\section*{Interband tunnelling in electric and magnetic fields}

\textbf{Conventions.} SI units are used, and $e>0$ is the elementary charge. The uniform electric field has strength $F>0$ and points along $+x$, so an electron has potential energy $U=eFx$. The magnetic field has strength $B\ge 0$. The two-band model is
\begin{equation}
H=v\,(\alpha_x\pi_x+\alpha_y\pi_y+\alpha_z\pi_z)+\Delta\beta+eFx,\qquad \boldsymbol\pi=\mathbf p+e\mathbf A .
\end{equation}
The matrices $\alpha_x,\alpha_y,\alpha_z,\beta$ anticommute pairwise and each squares to one. The gap is $E_g=2\Delta$. No Zeeman term is included. In three dimensions the matrices are $4\times4$. In a graphene sheet the $z$ term is absent and the matrices are $2\times2$.

One theorem carries the work. Let $A$ and $C$ be anticommuting Hermitian matrices with $A^2=C^2=1$, and let
\begin{equation}
i\hbar\,\frac{d\phi}{dt}=(a\,t\,A+M\,C)\,\phi ,\qquad a\neq0 .
\end{equation}
The Landau--Zener theorem states that a system starting in an eigenspace of $A$ at $t\to-\infty$ is found in the same eigenspace at $t\to+\infty$ with probability
\begin{equation}
P=\exp\!\left(-\frac{\pi M^2}{\hbar|a|}\right).
\end{equation}

\subsection*{Problem 1. Tunnelling without a magnetic field}

Set $B=0$. Find the probability $T$ that an electron of energy $\varepsilon$ and transverse momentum $(p_y,p_z)$ passes from the valence to the conduction band.

\textbf{Predict first.} The field changes $p_x$ steadily. Which matrix plays the part of $A$, and does tunnelling mean staying in its eigenspace or leaving it?

\textbf{Solution.} Write $p$ for $p_x$. In the momentum representation $x=i\hbar\,\partial_p$, so $H\psi=\varepsilon\psi$ reads
\begin{equation}
i\hbar eF\,\partial_p\psi=\left[\varepsilon-vp\,\alpha_x-K\right]\psi,\qquad K=\Delta\beta+v(p_y\alpha_y+p_z\alpha_z).
\end{equation}
Put $p=-eFt$. Then
\begin{equation}
i\hbar\,\partial_t\psi=\left[-veFt\,\alpha_x+K-\varepsilon\right]\psi .
\end{equation}
The number $\varepsilon$ changes the phase alone. The matrix $K$ anticommutes with $\alpha_x$, and
\begin{equation}
K^2=M^2=\Delta^2+v^2(p_y^2+p_z^2).
\end{equation}
So $A=\alpha_x$, $C=K/M$ and $|a|=veF$.

Take the eigenvalue $\alpha_x=-1$. Its kinetic energy is $-vp=veFt$, which is negative at early times and positive at late times. Staying in the eigenspace therefore means changing band, and the tunnelling probability is
\begin{equation}
T=\exp\!\left(-\frac{\pi M^2}{\hbar veF}\right).
\end{equation}
The classically forbidden region is $(\varepsilon-eFx)^2<M^2$. Its centre lies at $x_0=\varepsilon/(eF)$, a position needed for the count of electrons.

\subsection*{Problem 2. Magnetic field parallel to the electric field}

Let $\mathbf B$ point along $+x$ in the three-dimensional model. Let every incoming valence state be filled and every incoming conduction state be empty. Find $G$, the number of electrons transferred per unit volume and unit time.

\textbf{Predict first.} The magnetic field acts on the $y$ and $z$ motion. What replaces $p_y^2+p_z^2$ in $M^2$, and does the lowest value occur as often as the others?

\textbf{Solution.} Let $D=\alpha_y\pi_y+\alpha_z\pi_z$. With $[\pi_y,\pi_z]=-i\hbar eB$ and $\Sigma_x=-i\alpha_y\alpha_z$,
\begin{equation}
D^2=\pi_y^2+\pi_z^2+\hbar eB\,\Sigma_x .
\end{equation}
The first two terms have the oscillator eigenvalues $\hbar eB(2N+1)$, with $N=0,1,2,\dots$, and $\Sigma_x=s=\pm1$. Hence
\begin{equation}
D^2=2n\hbar eB,\qquad n=N+\frac{1+s}{2}=0,1,2,\dots
\end{equation}

The operator $K=\Delta\beta+vD$ anticommutes with $\alpha_x$ and squares to $M_n^2=\Delta^2+2n\hbar v^2eB$. Problem 1 applies with $M$ replaced by $M_n$.

Now count. Each value of $s$ belongs to a two-dimensional spinor space. The value $n=0$ arises from $N=0$, $s=-1$ and gives one two-level problem per orbital state. Every $n\ge1$ arises from $N=n$, $s=-1$ and from $N=n-1$, $s=+1$, and gives two. The multiplicities are $g_0=1$ and $g_n=2$ for $n\ge1$.

\textbf{Pause.} You have probabilities and multiplicities. Which two densities turn them into a rate per volume?

The first is the number of orbital states per unit area, $eB/(2\pi\hbar)$. The second follows from the incident flux $d\varepsilon/(2\pi\hbar)$ of one channel. Since $x_0=\varepsilon/(eF)$, an energy interval $d\varepsilon=eF\,dx_0$ tunnels within the length $dx_0$, which gives $eF/(2\pi\hbar)$ per unit length and time. Therefore
\begin{equation}
G_\parallel=\frac{eF}{2\pi\hbar}\,\frac{eB}{2\pi\hbar}\,
e^{-\pi\Delta^2/(\hbar veF)}\left[1+2\sum_{n=1}^{\infty}q^n\right],\qquad q=e^{-2\pi vB/F}.
\end{equation}
The bracket equals $(1+q)/(1-q)=\coth(\pi vB/F)$, so
\begin{equation}
G_\parallel=\frac{e^2FB}{4\pi^2\hbar^2}\coth\!\left(\frac{\pi vB}{F}\right)\exp\!\left(-\frac{\pi\Delta^2}{\hbar veF}\right).
\end{equation}
As $B\to0$, $B\coth(\pi vB/F)\to F/(\pi v)$, and the rate tends to
\begin{equation}
G_0=\frac{e^2F^2}{4\pi^3\hbar^2v}\exp\!\left(-\frac{\pi\Delta^2}{\hbar veF}\right).
\end{equation}

\subsection*{Problem 3. Crossed fields: removing the magnetic field}

Turn $\mathbf B$ along $+z$, with $\mathbf A=(0,Bx,0)$, and let $vB<F$. Find the tunnelling probability at fixed $\varepsilon,p_y,p_z$.

\textbf{Predict first.} The coordinate $x$ now appears in $eFx$ and in $v\alpha_y eBx$. Which matrix multiplies $\partial_p$, and when are all its eigenvalues positive?

\textbf{Solution.} With $x=i\hbar\,\partial_p$ the equation becomes
\begin{equation}
i\hbar e\,S\,\partial_p\psi=(\varepsilon-h)\psi,\qquad S=F+vB\alpha_y,
\end{equation}
where $h=v(p\alpha_x+p_y\alpha_y+p_z\alpha_z)+\Delta\beta$. The eigenvalues of $S$ are $F\pm vB$. Both are positive for $vB<F$, so $S^{-1/2}$ exists and is Hermitian. Put $\psi=S^{-1/2}\chi$ and multiply from the left by $S^{-1/2}$:
\begin{equation}
i\hbar e\,\partial_p\chi=S^{-1/2}(\varepsilon-h)S^{-1/2}\chi .
\end{equation}

\textbf{Pause.} What does the product $S^{-1/2}\alpha_xS^{-1/2}$ become? Use the fact that $\alpha_x$ anticommutes with $\alpha_y$.

Moving $\alpha_x$ to the right through a function of $\alpha_y$ reverses the sign of $\alpha_y$. With
\begin{equation}
F'=\sqrt{F^2-v^2B^2}
\end{equation}
this gives $S^{-1/2}\alpha_xS^{-1/2}=\alpha_x/F'$, and likewise for $\alpha_z$ and $\beta$. The remaining terms commute with $S$, and $S^{-1}=(F-vB\alpha_y)/F'^2$ yields
\begin{equation}
S^{-1}(vp_y\alpha_y-\varepsilon)=\frac{vu\,\alpha_y-\varepsilon'}{F'},\qquad
u=\frac{Fp_y+B\varepsilon}{F'},\quad \varepsilon'=\frac{F\varepsilon+v^2Bp_y}{F'} .
\end{equation}
With $p=-eF't$ the equation is
\begin{equation}
i\hbar\,\partial_t\chi=\left[vp\,\alpha_x+vu\,\alpha_y+vp_z\alpha_z+\Delta\beta-\varepsilon'\right]\chi .
\end{equation}
This is Problem 1 with $F\to F'$, $p_y\to u$ and $\varepsilon\to\varepsilon'$. Hence
\begin{equation}
T=\exp\!\left[-\frac{\pi\left(\Delta^2+v^2u^2+v^2p_z^2\right)}{\hbar veF'}\right].
\end{equation}

A check in position space uses the identity
\begin{equation}
(\varepsilon-eFx)^2-v^2(p_y+eBx)^2=(\varepsilon'-eF'x)^2-v^2u^2 .
\end{equation}
The barrier is therefore centred at $x_0=\varepsilon'/(eF')$. With $M'^2=\Delta^2+v^2u^2+v^2p_z^2$, the decay integral across it is
\begin{equation}
\frac{2}{\hbar v}\int\sqrt{M'^2-e^2F'^2(x-x_0)^2}\;dx=\frac{\pi M'^2}{\hbar veF'},
\end{equation}
which reproduces the exponent.

\subsection*{Problem 4. The rate in crossed fields}

With the occupations of Problem 2, find the rate per unit volume for $vB<F$.

\textbf{Predict first.} The variables $(\varepsilon,p_y)$ enter through $(\varepsilon',u)$. What is the Jacobian of this change?

\textbf{Solution.} From the definitions,
\begin{equation}
\frac{\partial(\varepsilon',u)}{\partial(\varepsilon,p_y)}=\frac{F^2-v^2B^2}{F'^2}=1 ,
\end{equation}
so $d\varepsilon\,dp_y=d\varepsilon'\,du=eF'\,dx_0\,du$. The four-component model holds two copies of the two-level problem. The rate per volume is
\begin{equation}
G_\perp=\frac{2eF'}{(2\pi\hbar)^3}\int\!du\,dp_z\,T .
\end{equation}
Each of the two Gaussian integrals gives $\sqrt{\hbar eF'/v}$, hence
\begin{equation}
G_\perp=\frac{e^2(F^2-v^2B^2)}{4\pi^3\hbar^2v}\exp\!\left(-\frac{\pi\Delta^2}{\hbar ve\sqrt{F^2-v^2B^2}}\right).
\end{equation}
This is $G_0$ with $F$ replaced by $F'$ in the exponent and in the prefactor. At $B=0$ it equals the limit found in Problem 2.

\subsection*{Problem 5. What happens for $vB>F$}

Show that tunnelling across the ramp stops, and find the energy levels of a gapless sheet.

\textbf{Predict first.} Look at the coefficient of $x^2$ in the classical expression for $v^2p^2$. What does its sign say about the orbit?

\textbf{Solution.} Classically
\begin{equation}
v^2p^2=(\varepsilon-eFx)^2-v^2(p_y+eBx)^2-\Delta^2-v^2p_z^2 .
\end{equation}
The coefficient of $x^2$ is $e^2(F^2-v^2B^2)$. For $vB>F$ it is negative, so any allowed region is bounded. No channel then connects $x\to-\infty$ with $x\to+\infty$, and tunnelling between the two ends has stopped.

For the levels set $\Delta=0$ and drop the $z$ term. The matrix $S$ now has a negative eigenvalue, but
\begin{equation}
S=\alpha_yR,\qquad R=vB+F\alpha_y ,
\end{equation}
and $R$ has the positive eigenvalues $vB\pm F$.

\textbf{Pause.} Which substitution copies the step of Problem 3?

Put $\psi=R^{-1/2}\chi$, multiply from the left by $R^{-1/2}$ and then by $Q=\sqrt{v^2B^2-F^2}$. The result is
\begin{equation}
\left[vp\,\alpha_x+eQ(x-x_c)\,\alpha_y\right]\chi=\frac{v(B\varepsilon+Fp_y)}{Q}\,\chi,\qquad
x_c=-\frac{v^2Bp_y+F\varepsilon}{eQ^2}.
\end{equation}
The operator on the left is that of a sheet in the reduced magnetic field $Q/v$. By the algebra of Problem 2 its square has eigenvalues $2n\hbar veQ$. Solving for $\varepsilon$,
\begin{equation}
\varepsilon_n=-\frac{F}{B}\,p_y\pm\sqrt{2n\hbar v^2eB}\left(1-\frac{F^2}{v^2B^2}\right)^{3/4},\qquad n=0,1,2,\dots,
\end{equation}
with a single level for $n=0$. At fixed $p_y$ all level distances vanish as $B$ falls to
\begin{equation}
B_*=\frac{F}{v}.
\end{equation}
This is the Landau-level collapse. The field $B_*$ is also where $F'$ vanishes on the tunnelling side.

\subsection*{Problem 6. A graphene p--n junction near the collapse}

A model graphene sheet has width $W=$ 1000 nm. Its potential energy rises linearly by 0.4 eV over a length $L=$ 200 nm, and $\mathbf B$ is perpendicular to the sheet. The velocity is assumed to be $v=$ 10⁶ m/s. Consider a gapless sheet and a sheet with an assumed half-gap $\Delta=$ 10 meV. Transport is ballistic, electrons arrive from both sides with equilibrium occupations, and edges carry no current. The linear ramp is continued without bound in the formulas. Find the linear conductance $Y$ for $B<B_*$, and the first level distance of the gapless sheet at $B=$ 2.2 T.

\textbf{Predict first.} The gapless sheet has $\Delta=0$, so the factor containing the gap is 1. Through what else can $B$ reduce the conductance?

\textbf{Solution.} The magnetic field is perpendicular to the in-plane electric field, so Problem 3 applies without the $p_z$ term. Spin and valley supply four copies. The second valley has other signs of the matrices but the same anticommutation rules, hence the same $T$. The Landauer formula gives
\begin{equation}
Y=\frac{4e^2}{2\pi\hbar}\,W\int\frac{dp_y}{2\pi\hbar}\,T .
\end{equation}
At fixed $\varepsilon$, $dp_y=(F'/F)\,du$. The integral is
\begin{equation}
\int dp_y\,T=\frac{F'}{F}\sqrt{\frac{\hbar eF'}{v}}\;\exp\!\left(-\frac{\pi\Delta^2}{\hbar veF'}\right).
\end{equation}
It does not depend on $\varepsilon$, which merely shifts the Gaussian in $p_y$. Thermal averaging over $\varepsilon$ therefore leaves it unchanged. With $F'=F\sqrt{1-B^2/B_*^2}$,
\begin{equation}
Y=\frac{e^2}{2\pi\hbar}\,\frac{2W}{\pi}\sqrt{\frac{eF}{\hbar v}}\left(1-\frac{B^2}{B_*^2}\right)^{3/4}
\exp\!\left[-\frac{\pi\Delta^2}{\hbar veF\sqrt{1-B^2/B_*^2}}\right].
\end{equation}
The answer to the prediction is the range of $p_y$ that gets through: it shrinks as $(1-B^2/B_*^2)^{3/4}$.

\textbf{Numbers.} The electric field is $F=$ 2.00 × 10⁶ V/m and the collapse field is $B_*=$ 2 T. The conductances, in units of $e^2/(2\pi\hbar)$, are as follows.

\begin{center}
\begin{tabular}{cccc}
$B$ (T) & $F'/F$ & $Y$, gapless & $Y$, gapped\\
\hline
0 & 1 & 35.1 & 27.6\\
1 & 0.866 & 28.3 & 21.5\\
1.8 & 0.436 & 10.1 & 5.84\\
1.98 & 0.141 & 1.86 & 0.342
\end{tabular}
\end{center}

\textbf{Pause.} Compare the last two columns. Why does their ratio change with $B$?

The ratio is the exponential factor, whose exponent grows as $1/F'$. It falls from 0.788 at $B=0$ to 0.184 at 1.98 T. The gapped junction thus closes faster than the gapless one.

The comparison of the last two columns is extended here to a continuous range of $B$ below $B_*$, with $Y$ plotted for the gapless sheet and for the sheet with $\Delta=$ 10 meV, at fixed $W=$ 1000 nm, $L=$ 200 nm and a potential rise of 0.4 eV. Both curves fall slowly at first and then steeply towards zero as $B$ approaches $B_*=$ 2 T, and the gapped curve lies below the gapless one throughout.

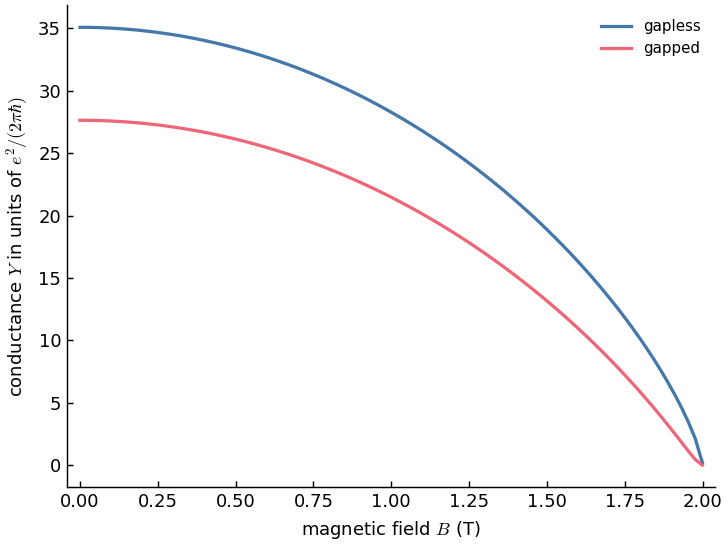

\textbf{Does the barrier fit into the ramp?} Take $\varepsilon=0$ at the middle of the junction and the channel with $v^2u^2=\hbar veF'/\pi$, for which the gapless $T$ equals $1/\mathrm e$, where $\mathrm e$ is the base of natural logarithms. Here $p_y=F'u/F$, so $x_0=(B/B_*)\,vu/(eF')$, and the outer turning point lies at
\begin{equation}
x_{\rm out}=\frac{(B/B_*)\,vu+\sqrt{\Delta^2+v^2u^2}}{eF'} .
\end{equation}
For the gapped sheet at 1.98 T this is 71.7 nm, inside the half-length of 100 nm.

\textbf{Above the collapse.} At 2.2 T, which exceeds $B_*$, Problem 5 applies. The distance between the levels $n=0$ and $n=1$ at fixed $p_y$ is 14.5 meV. At the same $B$ with $F=0$ it would be 53.8 meV. Lowering $B$ towards $B_*$ closes this distance, and below $B_*$ the conductance formula takes over.